# Rollett's stability criterion when source and load are coupled

## Conventions

A two-port with a common terminal obeys $I_i=\sum_j y_{ij}V_j$, with currents counted into the ports, time dependence $e^{st}$ and $s=j\omega$ on the frequency axis. Write $y_{ij}=g_{ij}+jb_{ij}$ and $P=y_{12}y_{21}$. The source termination $Y_S$ joins port 1 to the common terminal, and the load termination $Y_L$ does the same at port 2. A passive termination is a rational positive-real admittance or a short circuit. A network is called stable here if it has no natural frequency with $\operatorname{Re}s\ge 0$.

## Statements

**Criterion.** Let a linear, time-invariant two-port satisfy these premises:

1. With both ports short-circuited, all its natural frequencies have $\operatorname{Re}s<0$. Its admittances $y_{ij}(s)$ are rational and finite at $s=\infty$.
2. At every real frequency, infinity included, $g_{11}>0$, $g_{22}>0$ and
$$2g_{11}g_{22}>\operatorname{Re}P+|P| .$$
3. The two terminations are separate one-ports, with no coupling between them.

Then the network is stable for every pair of passive terminations. Where $P\neq0$, the inequality reads
$$K=\frac{2g_{11}g_{22}-\operatorname{Re}(y_{12}y_{21})}{|y_{12}y_{21}|}>1 .$$

The assumption examined here is premise 3.

**First correction.** Let a lossless susceptance $b$ connect the live terminals of the two ports outside the two-port. At fixed frequency, with $P\ne0$ and $S=y_{12}+y_{21}$, the stability factor changes to first order in $b$ by
$$\delta K=-\frac{b}{|P|}\left[\operatorname{Im}S+K\,\frac{\operatorname{Im}(P^{*}S)}{|P|}\right].$$

**Size at 200 GHz.** For a model InP HEMT in common-gate connection, with the assumed parameters listed below, coupling between the source and drain feeds changes $K$ from 1.323 by $\delta K=$ −0.0631. This removes 19.6 % of the excess $K-1$, and $K$ stays above 1.

## Proof of the criterion

Put $A=y_{11}+Y_S$ and $C=y_{22}+Y_L$. With finite terminations, a natural frequency requires a nonzero solution of
$$\begin{pmatrix}A&y_{12}\\ y_{21}&C\end{pmatrix}\begin{pmatrix}V_1\\V_2\end{pmatrix}=0,
\qquad\text{hence}\qquad AC=P .$$

For any two complex numbers,
$$2\operatorname{Re}A\,\operatorname{Re}C=\operatorname{Re}(AC)+\operatorname{Re}(AC^{*})\le\operatorname{Re}(AC)+|AC| .\tag{1}$$

**On the frequency axis.** Suppose that $AC=P/t$ with a real $t\ge1$. Passivity gives $\operatorname{Re}A\ge g_{11}$ and $\operatorname{Re}C\ge g_{22}$, so (1) yields
$$2g_{11}g_{22}\le\frac{\operatorname{Re}P+|P|}{t}\le\operatorname{Re}P+|P| .$$
The last step holds because $\operatorname{Re}P+|P|\ge0$. This contradicts premise 2. The function $F=P/(AC)$ therefore takes no value in $[1,\infty)$ on the axis. At a pole of a termination, $F$ is continued by its limit, and the same bound applies at infinity.

**In the right half-plane.** By premise 1, $y_{11}$ and $y_{22}$ are analytic and bounded for $\operatorname{Re}s\ge0$. Their real parts are harmonic and positive on the boundary, so they are positive inside. Thus $A$ and $C$ have no zeros there, and $F$ is analytic. The closed curve $F(j\omega)$ does not cross the ray $[1,\infty)$, so it does not wind around the point 1. By the argument principle, $F=1$ has no solution with $\operatorname{Re}s>0$.

If one port is shorted, the remaining condition $A=0$ or $C=0$ has no solution, for the same reason. If both are shorted, premise 1 applies directly. This proves stability.

**Converse at one frequency.** Let $g_{11},g_{22}>0$ but $2g_{11}g_{22}\le\operatorname{Re}P+|P|$ at some finite $\omega>0$. Give $A$ and $C$ the common phase $\theta/2$, where $\theta=\arg P$ lies between $-\pi$ and $\pi$, and choose
$$\operatorname{Re}A=g_{11},\qquad \operatorname{Re}C=\frac{\operatorname{Re}P+|P|}{2g_{11}}\ge g_{22}.$$
Equality holds in (1), and $AC=P$. The required $Y_S$ and $Y_L$ have nonnegative real parts. A conductance in parallel with a capacitor or an inductor realises each at this frequency. The network then sustains a sinusoid. At a single frequency, $K>1$ is thus the condition that excludes a sustained sinusoid for all uncoupled passive terminations.

## Where the assumption enters

Premise 3 makes the termination matrix diagonal. The terminations can then change $A$ and $C$, while $P$ remains a property of the two-port. With the coupling susceptance $b$, the termination matrix becomes
$$Y_T=\begin{pmatrix}Y_S+jb&-jb\\-jb&Y_L+jb\end{pmatrix}.$$
It is still passive: the power it absorbs, with peak amplitudes, is $\tfrac12\left(\operatorname{Re}Y_S|V_1|^2+\operatorname{Re}Y_L|V_2|^2\right)$. Its off-diagonal elements nevertheless alter the feedback product to
$$P(b)=(y_{12}-jb)(y_{21}-jb)=P-jbS-b^2 .$$

The diagonal elements $jb$ leave $g_{11}$ and $g_{22}$ unchanged. The single-frequency criterion therefore applies to the two-port with the coupling absorbed into it:
$$K(b)=\frac{2g_{11}g_{22}-\operatorname{Re}P(b)}{|P(b)|}.\tag{2}$$

## Derivation of the first correction

To first order, $\delta P=-jbS$. Therefore
$$\delta\operatorname{Re}P=b\operatorname{Im}S,\qquad
\delta|P|=\frac{\operatorname{Re}(P^{*}\delta P)}{|P|}=\frac{b\operatorname{Im}(P^{*}S)}{|P|}.$$
Differentiating the quotient in (2) gives
$$\delta K=-\frac{\delta\operatorname{Re}P}{|P|}-K\frac{\delta|P|}{|P|},$$
which is the stated formula. The first term shifts the numerator, and the second accounts for the changed magnitude of the feedback product.

## The common-gate stage

### Device model

Port 1 is the source, port 2 the drain, and the gate is the common terminal. The quasi-static model contains a transconductance $g_m$, an output conductance $g_d$ and the capacitances $C_{gs}$, $C_{gd}$ and $C_{ds}$. Series resistances and inductances are set to zero. A shunt conductance $g_x$ from drain to gate is included in the two-port.

With $q=g_m+g_d$ and $B_0=\omega C_{ds}$, Kirchhoff's current law gives
$$\begin{aligned}
y_{11}&=q+j\omega(C_{gs}+C_{ds}), & y_{12}&=-(g_d+jB_0),\\
y_{21}&=-(q+jB_0), & y_{22}&=g_d+g_x+j\omega(C_{gd}+C_{ds}).
\end{aligned}$$
The capacitances to the gate do not enter $K$. The coupling adds to the drain-source susceptance, so $B=B_0+b$ and
$$K(B)=\frac{q(g_d+2g_x)+B^2}{\sqrt{(g_d^2+B^2)(q^2+B^2)}} .\tag{3}$$
Expanding (3) about $B_0$, with $|P|=\sqrt{(g_d^2+B_0^2)(q^2+B_0^2)}$ and $K_0=K(B_0)$, gives
$$\delta K=\frac{bB_0}{|P|}\left[2-K_0\,\frac{g_d^2+q^2+2B_0^2}{|P|}\right].\tag{4}$$

### Coupling capacitance

The source and drain feeds are modelled as two parallel strips of width $w$, gap $s$ and length $\ell$ on an InP half-space, with vacuum above. Fields at the strip ends and other conductors are left out, and the field is quasi-static.

Let the strips occupy $a<|x|<d$, with $a=s/2$ and $d=a+w$. For opposite charges, the field in each half-space follows from the analytic function $[(z^2-a^2)(z^2-d^2)]^{-1/2}$. On the surface, this field is normal on the strips and tangential elsewhere. Integrating it across the gap gives the voltage, and integrating it over one strip gives the charge. Define the complete elliptic integral
$$\mathcal I(\kappa)=\int_0^{\pi/2}\frac{d\vartheta}{\sqrt{1-\kappa^2\sin^2\vartheta}} .$$
For a common field amplitude $E_0$, the voltage is $2E_0\mathcal I(\kappa)/d$. The charge per length on one face is $\varepsilon E_0\mathcal I(\kappa')/d$, with $\kappa=s/(s+2w)$ and $\kappa'=\sqrt{1-\kappa^2}$. Adding the vacuum and InP faces yields
$$C_x=\varepsilon_0\,\frac{\varepsilon_r+1}{2}\,\ell\,\frac{\mathcal I(\kappa')}{\mathcal I(\kappa)},\qquad b=\omega C_x .\tag{5}$$

### Numerical result

The static dielectric constant of InP is 12.34 at 300 K (compiled value, Rakita 2019). The model uses it at 200 GHz. The device and layout parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| $g_m$ | 30 mS |
| $g_d$ | 3 mS |
| $g_x$ | 1 mS |
| $C_{ds}$ | 2 fF |
| Strip width $w$ | 1000 nm |
| Strip gap $s$ | 1000 nm |
| Coupled length $\ell$ | 3000 nm |

Equation (5) gives $C_x=$ 0.277 fF and $b=$ 0.348 mS, to be compared with $B_0=$ 2.51 mS. The stability factors are:

| Quantity | Value |
|---|---:|
| $K_0$, uncoupled terminations | 1.323 |
| First correction $\delta K$ from (4) | −0.0631 |
| $K_0+\delta K$ | 1.260 |
| $K(B_0+b)$ from (3) | 1.261 |

The difference between the last two entries contains all higher orders in $b$. Its magnitude is 0.0016.

### Coupling at which the margin vanishes

Subtracting the squared denominator of (3) from its squared numerator gives
$$4q^2g_x(g_d+g_x)-(g_m^2-4qg_x)B^2 .$$
Both numerator and denominator are positive. For $g_m^2>4qg_x$, which the assumed parameters satisfy, $K>1$ is therefore equivalent to $|B|<B_c$, with
$$B_c=2q\sqrt{\frac{g_x(g_d+g_x)}{g_m^2-4qg_x}} .$$
Without the shunt conductance, $g_x=0$, the difference is $-g_m^2B^2$, so $K<1$ for every $B\ne0$. The margin of this model thus comes from $g_x$.

For the assumed stage, the margin vanishes at an added coupling capacitance
$$C_{x,c}=\frac{B_c-B_0}{\omega},$$
which equals 1.79 fF, or 6.46 times the calculated $C_x$. At this value, $K=1$. By the converse above, suitable lossless terminations at the two ports then sustain a sinusoid at 200 GHz, although the two-port without coupling has $K_0>1$.

The added coupling capacitance is varied in the plot of $K$ from (3) and of its first-order approximation from (4), with the frequency held at 200 GHz and the device parameters at their assumed values. The two nearly coincide at the calculated $C_x$, but the first-order line falls to 1 already at 1.42 fF, before the full result does so at $C_{x,c}$.

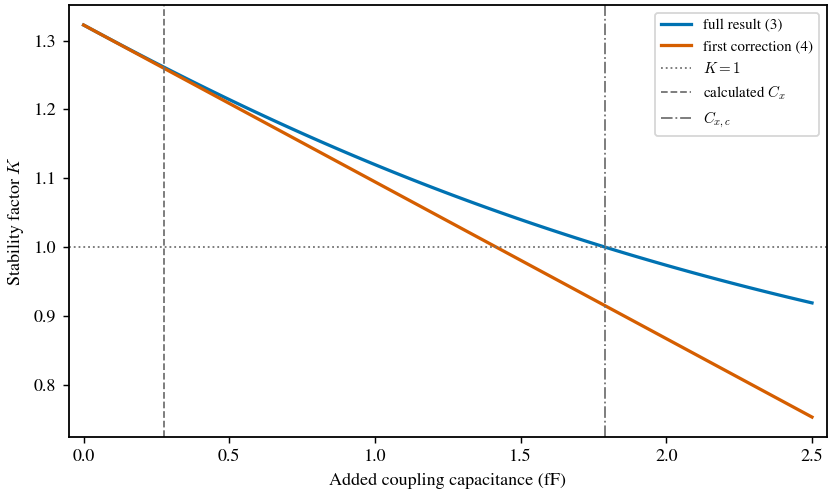

These numerical results concern the condition at 200 GHz.